# How methanol oxidation moves the conductivity of pure water

**Question.** Water free of inorganic carbon contains methanol at 1 ppb carbon. Ultraviolet light oxidises it completely, and the conductivity rises. How does this rise respond, in sign and size, if

1. the methanol content is doubled,
2. the water already holds 1.5 ppb of inorganic carbon,
3. the water already holds 50 ppb of inorganic carbon,
4. the ion product of the water is doubled?

Each change is made alone. The answers come from the relation between conductivity and inorganic carbon.

## Premises and conventions

Methanol carries no charge and contributes no conductivity. Its complete oxidation,

$$\mathrm{CH_3OH}+\tfrac32\,\mathrm{O_2}\rightarrow\mathrm{CO_2}+2\,\mathrm{H_2O},$$

turns each organic carbon atom into one inorganic carbon atom. The model assumes enough oxidant, no exchange of carbon dioxide with the surroundings, and no ions other than $\mathrm{H^+}$, $\mathrm{OH^-}$ and $\mathrm{HCO_3^-}$. Carbonate is omitted. Activities equal concentrations, and molar ionic conductivities are constant.

Here $h=[\mathrm{H^+}]$, and $C_T$ is the total inorganic carbon: dissolved carbon dioxide, hydrated or not, plus bicarbonate. The ion product is $K_w=[\mathrm{H^+}][\mathrm{OH^-}]$, and $K_1=h[\mathrm{HCO_3^-}]/[\mathrm{CO_2}]$ refers to all dissolved carbon dioxide. Concentrations are in mol/m³, where 1 mol/m³ equals 1 mmol/L. One ppb carbon means $10^{-9}$ kg of carbon per kg of water.

The parameters of this model water are assumed:

| Parameter | Assumed value |
|---|---|
| $K_w$ | 10⁻⁸ mol²/m⁶ |
| $K_1$ | 4.5 × 10⁻⁴ mol/m³ |
| $\lambda_H$ | 350 S cm²/mol |
| $\lambda_{OH}$ | 200 S cm²/mol |
| $\lambda_{HCO_3}$ | 45 S cm²/mol |
| Density | 1000 kg/m³ |

With a carbon mass of 12.011 u, 1 ppb carbon is 8.33 × 10⁻⁵ mol/m³.

## From conductivity to carbon

Charge balance gives $[\mathrm{HCO_3^-}]=h-K_w/h$. The dissolved carbon dioxide is $h/K_1$ times the bicarbonate, so

$$C_T=\left(h-\frac{K_w}{h}\right)\left(1+\frac{h}{K_1}\right).$$

The three ions together conduct

$$\kappa=\lambda_H h+\lambda_{OH}\frac{K_w}{h}+\lambda_{HCO_3}\left(h-\frac{K_w}{h}\right)=a\,h+b\,\frac{K_w}{h},$$

with $a=\lambda_H+\lambda_{HCO_3}$ and $b=\lambda_{OH}-\lambda_{HCO_3}$. In this model $a>b>0$.

Multiplication by $h$ gives $ah^2-\kappa h+bK_w=0$. At $h=\sqrt{K_w}$ the left side equals $\sqrt{K_w}\,(\kappa_0-\kappa)$, where $\kappa_0=(a+b)\sqrt{K_w}$ is the conductivity of carbon-free water. For $\kappa>\kappa_0$ this is negative, so $\sqrt{K_w}$ lies between the two roots. The acidic root is therefore the larger one:

$$h=\frac{\kappa+\sqrt{\kappa^2-4abK_w}}{2a}.$$

Insert this $h$ into $C_T$ before and after oxidation. The organic carbon is the difference

$$C_{org}=C_T(\kappa_{after})-C_T(\kappa_{before}).$$

## The slope that governs the response

Differentiation of the two expressions gives

$$\frac{dC_T}{dh}=1+\frac{K_w}{h^2}+\frac{2h}{K_1},\qquad \frac{d\kappa}{dh}=a-\frac{bK_w}{h^2}.$$

The first derivative is positive, so each $C_T\ge0$ fixes one $h\ge\sqrt{K_w}$. The ratio is the conductivity gained per unit of added carbon:

$$S=\frac{d\kappa}{dC_T}=\frac{a-bK_w/h^2}{1+K_w/h^2+2h/K_1}.$$

Two effects compete in $S$.

- **Neutralisation.** Near neutrality, part of the hydrogen ion released by carbonic acid combines with hydroxide. This removes a conducting ion and lowers $S$. The effect enters through $K_w/h^2$ and fades as $h$ grows.
- **Incomplete ionisation.** As $h$ grows, a smaller fraction of the carbon dioxide ionises. This lowers $S$ through $2h/K_1$.

Setting $dS/dh=0$ locates the balance:

$$a h^3-3bK_w h=(a+b)K_wK_1.$$

Division by $h$ leaves $ah^2-3bK_w$ on the left, which increases with $h$, and $(a+b)K_wK_1/h$ on the right, which decreases. There is thus one positive root. Below it $S$ rises with carbon, and above it $S$ falls. In the model water the turning point lies at $C_T$ equal to 2.75 ppb carbon.

This gives a rule for estimates. On a stretch where $S$ is monotonic, the conductivity gained from 1 ppb of carbon lies between the slopes at the two ends, each expressed per ppb.

The slope rises to a single maximum at the turning point and then falls, here plotted as $S$ per ppb against $C_T$ on a logarithmic axis, with $K_w$, $K_1$ and the ionic conductivities fixed at their values in the table. At 50 ppb it has dropped below its value at the left edge of the plot.

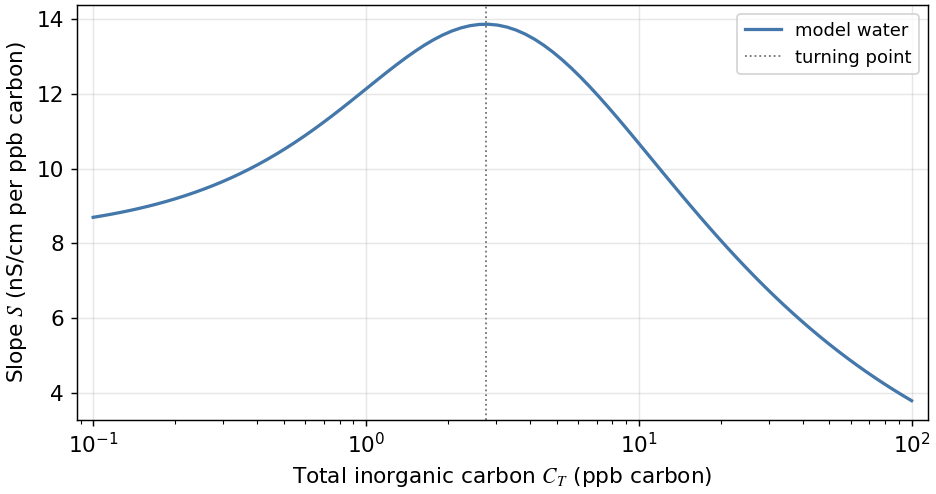

## Base case

**Reasoning.** The carbon rises from 0 to 1 ppb, below the turning point. The slope is 8.17 nS/cm per ppb at the start and 12.1 at the end. The conductivity rise must lie between these values.

**Calculation.** Solving the charge balance at the final carbon content gives $h$ = 1.37 × 10⁻⁴ mol/m³. The conductivity goes from 55.00 to 65.39 nS/cm, a rise of 10.39 nS/cm.

The inverse route confirms the carbon. The acidic root for the final conductivity gives a bicarbonate concentration $h-K_w/h$ of 6.38 × 10⁻⁵ mol/m³. The factor $1+h/K_1$ is 1.30. Their product is 8.33 × 10⁻⁵ mol/m³, or 1 ppb carbon. The initial inorganic carbon is zero, so this is also the organic carbon.

## Change 1: twice the methanol

**Reasoning.** The carbon now rises from 0 to 2 ppb, still below the turning point. The second ppb meets a steeper slope than the first, because less hydroxide is left to neutralise. The rise must more than double. The second ppb adds between 12.1 and 13.6 nS/cm.

**Calculation.** The total rise is 23.44 nS/cm, which is 2.26 times the base value. The second ppb contributes 13.05 nS/cm.

A consequence follows for an analyser that multiplies the conductivity rise by a fixed factor set in the base case. It would report 2.26 ppb instead of 2 ppb. The difference of the two $C_T$ values gives the correct content.

## Change 2: a small inorganic background

**Reasoning.** The methanol is again 1 ppb carbon, but oxidation now takes $C_T$ from 1.5 to 2.5 ppb. This whole stretch lies below the turning point and above the base stretch. The background has already removed part of the hydroxide, so the same methanol must produce a larger rise. The end slopes bracket it between 13.1 and 13.9 nS/cm.

**Calculation.** The rise is 13.60 nS/cm, larger than the base value by 30.8 percent.

## Change 3: a large inorganic background

**Reasoning.** At 50 ppb the water is beyond the turning point. Incomplete ionisation now controls the slope, and further carbon lowers it. At this background the slope is 5.29 nS/cm per ppb, an upper bound for the effect of the next ppb. It is below even the initial slope of the base case, 8.17 nS/cm per ppb. The rise must therefore be smaller than in the base case.

**Calculation.** The rise is 5.27 nS/cm, smaller than the base value by 49.3 percent.

Changes 2 and 3 alter the same quantity in the same direction, yet their effects have opposite signs. The sign depends on whether the mean slope over the oxidation step is above or below that of the base stretch.

## Change 4: twice the ion product

**Reasoning.** Let $K_w$ double while $K_1$ and the ionic conductivities stay fixed. The conductivity before oxidation grows by the factor $\sqrt2$, since $\kappa_0$ is proportional to $\sqrt{K_w}$. The rise on oxidation needs a separate argument.

Write $r=K_w/h^2$, so that

$$C_T=h(1-r)\left(1+\frac{h}{K_1}\right),\qquad S=\frac{a-br}{1+r+2h/K_1}.$$

At fixed $h$, a larger $K_w$ lowers $C_T$. To keep $C_T$ unchanged, $h$ must therefore increase. If $C_T>0$, the factor $1-r$ must then decrease, so $r$ increases. At $C_T=0$, $r$ stays at 1 while $h$ increases. In both cases $S$ decreases. The slope is lower at every carbon content, so the rise must be smaller. The new end slopes bracket it between 7.60 and 10.0 nS/cm, because this stretch also lies below the turning point for the new $K_w$.

**Calculation.** The conductivity goes from 77.78 to 86.71 nS/cm. The rise is 8.93 nS/cm, smaller than the base value by 14.1 percent.

**What if the analyser keeps the old $K_w$?** It interprets the higher initial conductivity as 1.95 ppb of inorganic carbon, although none is present. After oxidation it finds 2.60 ppb. Both values lie above the base stretch and below the old turning point, where the stored curve is steeper. A smaller conductivity rise is thus divided by a larger slope, and both effects lower the result. The analyser reports 0.648 ppb organic carbon instead of 1 ppb. Subtracting the initial reading does not cancel the error.

## Summary of the responses

| Case | $\kappa$ before, nS/cm | $\kappa$ after, nS/cm | Rise, nS/cm | Rise against base |
|---|---|---|---|---|
| Base | 55.00 | 65.39 | 10.39 | reference |
| Methanol doubled | 55.00 | 78.44 | 23.44 | more than doubled |
| Small background | 71.73 | 85.33 | 13.60 | larger |
| Large background | 462.31 | 467.58 | 5.27 | smaller |
| Ion product doubled | 77.78 | 86.71 | 8.93 | smaller |

These sizes belong to the model water with its assumed parameters. If the initial and final $C_T$ of another oxidation step lie on the same side of the turning point for the $K_w$ of the water, the conductivity gained per unit of added carbon lies between the values of $S$ at the two ends. To recover the organic carbon from two conductivities, convert each to $C_T$ with the $K_w$ of the water measured, and then subtract.